# Double-quantum-filtered COSY

## 1. Premises and conventions

Take two spins 1/2 of the same isotope. Their dimensionless operators obey $[I_{kx},I_{ky}]=iI_{kz}$ and cyclic permutations, with $k=1,2$. The partner of spin $k$ is $k'$. Define $I_k^\pm=I_{kx}\pm iI_{ky}$, $F_\alpha=I_{1\alpha}+I_{2\alpha}$ and $F^+=I_1^++I_2^+$. Hamiltonians are angular frequencies in the rotating frame. A propagator $U$ acts as $\sigma\to U\sigma U^\dagger$, with $U=e^{-iHt}$ for constant $H$.

**P1. AX pair.** The pair is isolated and in high field. The flip-flop terms $I_1^+I_2^-$ and $I_1^-I_2^+$ of the scalar and dipolar couplings are omitted (weak coupling):

$$H(t)=\sum_k[\Omega_k+w_k(t)]\,I_{kz}+[2\pi J+w_{12}(t)]\,I_{1z}I_{2z}.$$

Here $\Omega_k$ are the isotropic offsets and $J$ is the scalar coupling in hertz. The shift anisotropies $w_k$ and the anisotropic coupling $w_{12}$ each have the form $\mathbf n\cdot\mathsf T\,\mathbf n$, where $\mathbf n$ is the unit vector along the field and $\mathsf T$ is a traceless symmetric tensor fixed in the crystallite.

**P2. Magic-angle spinning (MAS).** The sample turns at a constant rate $\omega_r=2\pi\nu_r$ about an axis at the angle $\chi$ to the field, with $\cos^2\chi=1/3$. The evolution time $t_1$ and the detection time $t_2$ are multiples of the rotor period $\tau_r=1/\nu_r$.

**P3. Pulses.** Pulses are instantaneous and turn both spins by $\pi/2$. A pulse of phase $\phi$ has the propagator

$$R_\phi=\exp\!\left[-i\frac{\pi}{2}\left(F_x\cos\phi+F_y\sin\phi\right)\right].$$

**P4. Initial state.** Each scan starts from equilibrium in the high-temperature limit, $\rho=(\mathbb 1+\epsilon F_z)/4$ with $|\epsilon|\ll1$. The unit operator does not evolve and gives no signal. Dropping it and the factor $\epsilon/4$ leaves $\sigma_0=I_{1z}+I_{2z}$.

**P5. Detection and decay.** The signal is $s=\mathrm{Tr}(\sigma F^+)$. Relaxation damps all single-quantum coherences at one rate $\lambda>0$ and has no other effect during a scan. It multiplies the signal by $e^{-\lambda(t_1+t_2)}$, a factor left out until Section 7.

The double-quantum-filtered (DQF) sequence is

$$\left(\frac{\pi}{2}\right)_{\phi+\psi}-\;t_1\;-\left(\frac{\pi}{2}\right)_{\phi}\left(\frac{\pi}{2}\right)_{0}-\;t_2\ \text{(detection)},$$

with no delay between the last two pulses. The phase $\phi$ serves the filter, and $\psi$ serves to find the sign of the frequencies in $t_1$. Plain COSY is the same sequence with $\phi=0$ and without the third pulse.

## 2. Propagator under MAS

All terms of $H(t)$ are built from $I_{1z}$ and $I_{2z}$, so $H(t)$ commutes with itself at different times. The propagator is therefore $\exp[-i\int H(t)\,dt]$, without time ordering.

In a frame fixed to the rotor, with $z$ along its axis, the field direction is $\mathbf n=(\sin\chi\cos\zeta,\ \sin\chi\sin\zeta,\ \cos\chi)$. The azimuth $\zeta$ runs uniformly through $2\pi$ in one period. The mixed products $n_xn_y$, $n_xn_z$ and $n_yn_z$ average to zero, and $n_x^2$ and $n_y^2$ average to $\frac12\sin^2\chi$. With $T_{xx}+T_{yy}=-T_{zz}$,

$$\overline{\mathbf n\cdot\mathsf T\,\mathbf n}=\tfrac12\sin^2\chi\,(T_{xx}+T_{yy})+\cos^2\chi\,T_{zz}=\tfrac12(3\cos^2\chi-1)\,T_{zz}.$$

This vanishes by P2. Over a whole number of rotor periods the propagator is thus $e^{-iH_0t}$, with

$$H_0=\Omega_1I_{1z}+\Omega_2I_{2z}+\pi J\,(2I_{1z}I_{2z}).\tag{1}$$

The orientation of the crystallite has dropped out. All crystallites give the same signal, and a powder average leaves it unchanged.

## 3. Rotation rules

Let three operators obey $[G,B]=iC$ and $[C,G]=iB$. Put $B(\beta)=e^{-i\beta G}Be^{i\beta G}$, and likewise $C(\beta)$. Differentiation gives $B'=C$ and $C'=-B$, so

$$B\to B\cos\beta+C\sin\beta,\qquad C\to C\cos\beta-B\sin\beta.\tag{2}$$

The three terms of (1) commute and may be applied one after another. The triples needed are these:

| Action | $G$ | $B$ | $C$ | $\beta$ |
|---|---|---|---|---|
| Offset | $I_{kz}$ | $I_{kx}$ | $I_{ky}$ | $\Omega_kt$ |
| Coupling | $2I_{1z}I_{2z}$ | $I_{kx}$ | $2I_{ky}I_{k'z}$ | $\pi Jt$ |
| Coupling | $2I_{1z}I_{2z}$ | $2I_{kx}I_{k'z}$ | $I_{ky}$ | $\pi Jt$ |
| Pulse of phase 0 | $F_x$ | $I_{ky}$ | $I_{kz}$ | $\pi/2$ |

The coupling rows use $4I_{k'z}^2=\mathbb 1$, which holds for spin 1/2. The last row says that $R_0$ sends $I_{ky}\to I_{kz}$ and $I_{kz}\to-I_{ky}$; it leaves $I_{kx}$ unchanged. In a product of operators each factor transforms separately.

The operators $2I_{kx}I_{k'z}$ and $2I_{ky}I_{k'z}$ are called antiphase terms of spin $k$: its transverse component enters with opposite signs for the two states of the partner.

Phases are handled with $Z_\phi=e^{-i\phi F_z}$. By the offset row,

$$R_\phi=Z_\phi R_0Z_\phi^\dagger,\tag{3}$$

and $Z_\phi$ commutes with both $H_0$ and $\sigma_0$.

## 4. The first two pulses

Set $\phi=0$. The evolution is linear in $\sigma$, so follow $I_{1z}$ and obtain the part from $I_{2z}$ by exchanging the labels.

**First pulse.** By (3), $I_{1z}\to Z_\psi(-I_{1y})Z_\psi^\dagger$. The rotation $Z_\psi$ commutes with $H_0$ and adds $\psi$ to the precession angle. Abbreviate

$$\theta_k=\Omega_kt_1+\psi,\qquad c_J=\cos\pi Jt_1,\qquad s_J=\sin\pi Jt_1.$$

**Evolution.** The coupling gives $-I_{1y}\to-c_JI_{1y}+s_J\,2I_{1x}I_{2z}$. Rotating both terms about $z$ by $\theta_1$ gives

$$\sigma_1=-c_J\cos\theta_1\,I_{1y}+c_J\sin\theta_1\,I_{1x}+s_J\cos\theta_1\,2I_{1x}I_{2z}+s_J\sin\theta_1\,2I_{1y}I_{2z}.\tag{4}$$

**Second pulse.** Apply $R_0$ to each factor:

$$\sigma_2=-c_J\cos\theta_1\,I_{1z}+c_J\sin\theta_1\,I_{1x}-s_J\cos\theta_1\,2I_{1x}I_{2y}-s_J\sin\theta_1\,2I_{1z}I_{2y}.\tag{5}$$

## 5. The filter

**Coherence order.** An operator $\sigma^{(p)}$ has order $p$ if $[F_z,\sigma^{(p)}]=p\,\sigma^{(p)}$. Equivalently,

$$Z_\phi\,\sigma^{(p)}Z_\phi^\dagger=e^{-ip\phi}\sigma^{(p)}.\tag{6}$$

The operators $I_k^\pm$ have $p=\pm1$, $I_{kz}$ has $p=0$, and orders add in products. For two spins 1/2, $|p|\le2$.

In (5) the first term has $p=0$. The second and fourth have $p=\pm1$. For the third, insert $I_x=(I^++I^-)/2$ and $I_y=(I^+-I^-)/2i$:

$$2I_{1x}I_{2y}=\frac{1}{2i}\left(I_1^+I_2^+-I_1^-I_2^-\right)-\frac{1}{2i}\left(I_1^+I_2^--I_1^-I_2^+\right).$$

The first bracket has $p=\pm2$ (double quantum), the second $p=0$ (zero quantum). Exchanging the spin labels keeps the first bracket and reverses the sign of the second. The double-quantum part is therefore the symmetric combination

$$\frac{1}{2i}\left(I_1^+I_2^+-I_1^-I_2^-\right)=\tfrac12\left(2I_{1x}I_{2y}+2I_{1y}I_{2x}\right).\tag{7}$$

**Phase cycle.** Now advance the phases of the first two pulses by $\phi$. By (3), their joint propagator becomes

$$R_\phi\,e^{-iH_0t_1}R_{\phi+\psi}=Z_\phi\left(R_0\,e^{-iH_0t_1}R_\psi\right)Z_\phi^\dagger.$$

The factor $Z_\phi^\dagger$ leaves the initial state unchanged. By (6), the state after the second pulse is then $\sum_pe^{-ip\phi}\sigma_2^{(p)}$.

Record four scans with $\phi=m\pi/2$, $m=0,1,2,3$, and add the signals with weights $(-1)^m/4$. All later steps are linear and the same in each scan, so order $p$ receives the weight

$$f_p=\frac14\sum_{m=0}^{3}(-1)^me^{-ipm\pi/2}=\frac14\sum_{m=0}^{3}q^m,\qquad q=e^{i(2-p)\pi/2}.$$

For $p=\pm2$, $q=1$ and $f_p=1$. For $p=0,\pm1$, $q\ne1$ but $q^4=1$, so the geometric sum $(1-q^4)/(1-q)$ vanishes. The cycle keeps $p=+2$ and $p=-2$ with equal weight and removes the other orders. From (5) and (7) there remains

$$\sigma_2^{\rm DQ}=-\tfrac12\,s_J\cos\theta_1\left(2I_{1x}I_{2y}+2I_{1y}I_{2x}\right).$$

**Third pulse.** $R_0$ turns each $y$ factor into a $z$ factor. For $\psi=0$,

$$\boxed{\sigma_3=-\tfrac12\sin(\pi Jt_1)\cos(\Omega_1t_1)\left(2I_{1x}I_{2z}+2I_{1z}I_{2x}\right)}\tag{8}$$

The overall sign belongs to the conventions of P3 and P4. The part from $I_{2z}$ is the same with $\Omega_2$ in place of $\Omega_1$, because the bracket is symmetric in the labels. For general $\psi$, replace $\Omega_kt_1$ by $\theta_k$.

Both terms in (8) are antiphase, both lie along $x$, and they share one coefficient. The first will precess at $\Omega_1$ and give a diagonal peak. The second will precess at $\Omega_2$ and give a cross peak.

**Uncoupled spins.** For $J=0$, (8) vanishes at every $t_1$. The operators of a lone spin 1/2 are spanned by $\mathbb 1$, $I_z$ and $I^\pm$. They have $|p|\le1$, so the cycle removes its signal whatever its offset.

## 6. Signals

In the four-dimensional spin space, $\mathrm{Tr}(I_{kx}F^+)=1$ and $\mathrm{Tr}(I_{ky}F^+)=i$. Products of one operator from each spin give zero trace with $F^+$. Evolving for $t_2$ by (2) and taking the trace gives these contributions:

| Operator at $t_2=0$ | Signal |
|---|---|
| $I_{kx}$ | $\cos(\pi Jt_2)\,e^{i\Omega_kt_2}$ |
| $2I_{kx}I_{k'z}$ | $i\sin(\pi Jt_2)\,e^{i\Omega_kt_2}$ |
| $2I_{ky}I_{k'z}$ | $-\sin(\pi Jt_2)\,e^{i\Omega_kt_2}$ |

Free evolution conserves $p$, and $\mathrm{Tr}(\sigma^{(p)}F^+)=0$ unless $p=-1$. Hence $I_{kz}$ and $2I_{1x}I_{2y}$ give no signal.

For the filtered experiment, use (8) and its partner from $I_{2z}$:

$$s_{\rm DQF}=-\frac i2\sin(\pi Jt_1)\sin(\pi Jt_2)\sum_{k,l=1}^{2}\cos\theta_k\;e^{i\Omega_lt_2}.\tag{9}$$

Terms with $k=l$ are diagonal peaks, and terms with $k\ne l$ are cross peaks.

COSY detects the second and fourth terms of (5) directly:

$$s_{\rm COSY}=\sum_k\sin\theta_k\left[\cos(\pi Jt_1)\cos(\pi Jt_2)\,e^{i\Omega_kt_2}+\sin(\pi Jt_1)\sin(\pi Jt_2)\,e^{i\Omega_{k'}t_2}\right].\tag{10}$$

Both expressions are normalised per scan, so they compare equal numbers of scans.

## 7. Line shapes

Restore the damping. The samples taken at multiples of $\tau_r$ lie on the smooth functions (9) and (10). Define the spectra through the Fourier integrals $\int_0^\infty dt\,e^{-i\omega t}$ of these functions. The basic integral is

$$L(x)=\int_0^\infty e^{-(\lambda+ix)t}\,dt=A(x)-iD(x),\qquad A=\frac{\lambda}{\lambda^2+x^2},\quad D=\frac{x}{\lambda^2+x^2}.$$

$A$ is the absorption line, with full width at half height $W=\lambda/\pi$ in hertz. $D$ is the dispersion line. Define in-phase ($+$) and antiphase ($-$) doublets by

$$L_\pm(x)=L(x-\pi J)\pm L(x+\pi J),$$

and $A_\pm$, $D_\pm$ likewise. Writing the sine and cosine as exponentials gives the transforms

$$\sin(\pi Jt)\,e^{(i\Omega-\lambda)t}\to\frac{1}{2i}L_-(\omega-\Omega),\qquad\cos(\pi Jt)\,e^{(i\Omega-\lambda)t}\to\frac12L_+(\omega-\Omega).\tag{11}$$

**Filtered spectrum.** Record two data sets. With $\psi=0$, $\cos\theta_k=\cos\Omega_kt_1$; with $\psi=-\pi/2$, $\cos\theta_k=\sin\Omega_kt_1$. Process them in three steps.

1. Transform each set in $t_2$ and keep the real part. By (9) and (11) this is $-\frac14s_Je^{-\lambda t_1}\sum_{k,l}\cos\theta_k\,A_-(\omega_2-\Omega_l)$.
2. Add $i$ times the sine set to the cosine set. This replaces $\cos\theta_k$ by $e^{i\Omega_kt_1}$ and so fixes the sign of $\Omega_k$.
3. Transform in $t_1$, which gives $\frac i8\sum_{k,l}L_-(\omega_1-\Omega_k)\,A_-(\omega_2-\Omega_l)$, and keep the imaginary part.

The result is

$$\boxed{S_{\rm DQF}=\frac18\sum_{k,l=1}^{2}A_-(\omega_1-\Omega_k)\,A_-(\omega_2-\Omega_l)}\tag{12}$$

**COSY spectrum.** In (10) the cosine set has $\psi=\pi/2$ and the sine set $\psi=0$. Multiply both by the constant phase factor $-i$. The cross terms are then twice those of (9). For a diagonal term, step 1 gives the factor $\mathrm{Re}(-\frac i2L_+)=-\frac12D_+$, and step 3 gives $\mathrm{Im}(\frac12L_+)=-\frac12D_+$. Hence

$$S_{\rm COSY}=\frac14\sum_k\left[D_+(\omega_1-\Omega_k)\,D_+(\omega_2-\Omega_k)+A_-(\omega_1-\Omega_k)\,A_-(\omega_2-\Omega_{k'})\right].\tag{13}$$

## 8. Consequences

The following hold under P1–P5.

**Shape.** In (12) all four multiplets have the same shape, antiphase and absorptive in both dimensions. Each has four components at $(\Omega_k\pm\pi J,\ \Omega_l\pm\pi J)$. A component is positive when the two signs agree and negative when they differ. In (13) the diagonal multiplets are in-phase and dispersive when the cross peaks are absorptive. A constant phase factor multiplies both alike and cannot remove this difference.

**Amplitude.** Each component has the weight $1/8$ in (12) and $1/4$ in (13). The filtered cross peaks have the same shape as those of COSY and half the amplitude. The factor is the $\frac12$ of (7), where the zero-quantum part of $2I_{1x}I_{2y}$ was discarded.

**Tails.** Take $J>0$ from here on, since (12) and (13) are even in $J$, and put $a=\pi J$. Over a common denominator,

$$A_-(x)=\frac{4a\lambda x}{x^4+2(\lambda^2-a^2)x^2+(\lambda^2+a^2)^2}.\tag{14}$$

For $|x|\gg a,\lambda$ this tends to $4a\lambda/x^3$, whereas $D_+\to2/x$. Along either frequency axis a diagonal peak falls off as $|x|^{-3}$ with the filter and as $|x|^{-1}$ without it.

**Cancellation within a doublet.** At the position of a component,

$$A_-(a)=\frac1\lambda-\frac{\lambda}{\lambda^2+4a^2}=\frac\eta\lambda,\qquad\eta=\frac{4J^2}{W^2+4J^2}.\tag{15}$$

A single cross multiplet therefore has the height $\eta^2/8\lambda^2$ at $(\Omega_1+a,\ \Omega_2+a)$ with the filter, and $\eta^2/4\lambda^2$ in COSY.

**Apparent splitting.** Setting the derivative of (14) to zero gives $3x^4+2(\lambda^2-a^2)x^2-(\lambda^2+a^2)^2=0$. This quadratic in $x^2$ has one positive root. The two extrema at $\pm x$ are separated, in hertz, by $J_{\rm app}=x/\pi$, where

$$J_{\rm app}^2=\frac13\left(J^2-W^2+2\sqrt{J^4+J^2W^2+W^4}\right).\tag{16}$$

The square root exceeds $J^2+W^2/2$, so $J_{\rm app}>J$.

**Build-up.** The filtered signal has the envelope $e^{-\lambda t_1}\sin\pi Jt_1$, which starts from zero. Its derivative vanishes where $\tan\pi Jt_1=J/W$. The first and highest maximum lies at

$$t_1^*=\frac{1}{\pi J}\arctan\frac JW.\tag{17}$$

## 9. Illustration: a model ³¹P pair in SiP₂O₇

Model a ³¹P pair in crystalline SiP₂O₇ as two spins 1/2 that obey P1–P5. Assume offsets $\Omega_1/2\pi$ = 800 Hz and $\Omega_2/2\pi$ = −600 Hz, a coupling $J$ = 15 Hz and a line width $W$ = 20 Hz. All results below rest on these assumed parameters and belong to the model, not to the compound.

The sample spins at 20 kHz, so both times advance in steps of $\tau_r$ = 0.0500 ms. The spectral window of ±10 kHz contains all the lines. The offset difference is 93.3 times the coupling.

By (17), the envelope peaks at $t_1^*$ = 13.7 ms, about 273 rotor periods, where its value is 0.254.

The cross peak $(k,l)=(1,2)$ has components at 792.5 and 807.5 Hz in the first dimension, and at -607.5 and -592.5 Hz in the second. Equation (15) gives $\eta$ = 0.692, so overlap leaves the fraction $\eta^2$ = 0.479 of the height of an isolated component. By (16), the extrema are 17.5 Hz apart, more than the coupling of 15 Hz.

At the point $(\Omega_1+a,\ \Omega_2+a)$ the diagonal multiplet $(1,1)$ adds a tail to this cross peak. With $x_0=\Omega_2-\Omega_1+a$, equations (12) and (13) give its magnitude relative to the cross peak:

$$r_{\rm DQF}=\left|\frac{A_-(x_0)}{A_-(a)}\right|,\qquad r_{\rm COSY}=\frac{|D_+(a)\,D_+(x_0)|}{A_-(a)^2}.$$

| Quantity at this point | COSY | DQF-COSY |
|---|---|---|
| Cross-peak height, in units of $1/\lambda^2$ | 0.120 | 0.0599 |
| Relative tail $r$ of the diagonal multiplet | 0.0138 | 1.60 × 10⁻⁶ |

In this model the filter halves the cross peak and lowers the relative tail of the diagonal multiplet by a factor of 8600.

The relative tail $r$ is plotted with $x_0$ replaced by a variable distance $x=\omega_2-\Omega_1$ from the diagonal peak, at fixed $\omega_1=\Omega_1+a$, $J$ = 15 Hz and $W$ = 20 Hz. Within about a line width of the peak the two curves are of similar size, but farther out $r_{\rm COSY}$ falls as $|x|^{-1}$ and $r_{\rm DQF}$ as $|x|^{-3}$. The vertical line marks the cross peak of the model pair, 1392.5 Hz away, where the curves take the values in the table.

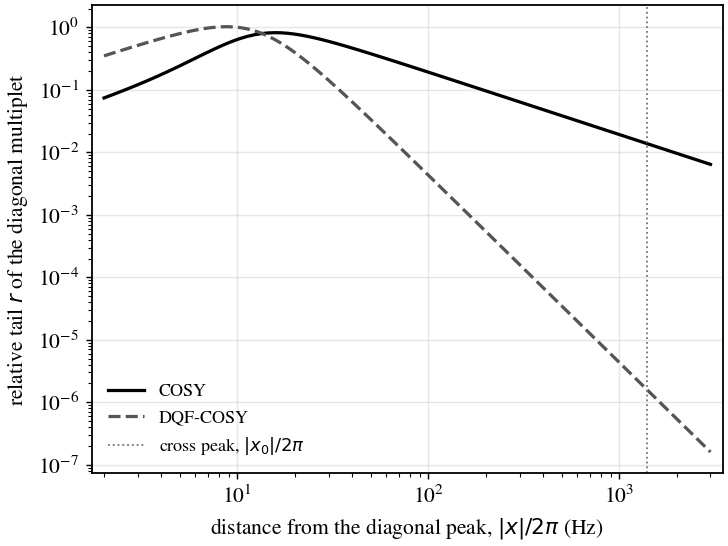

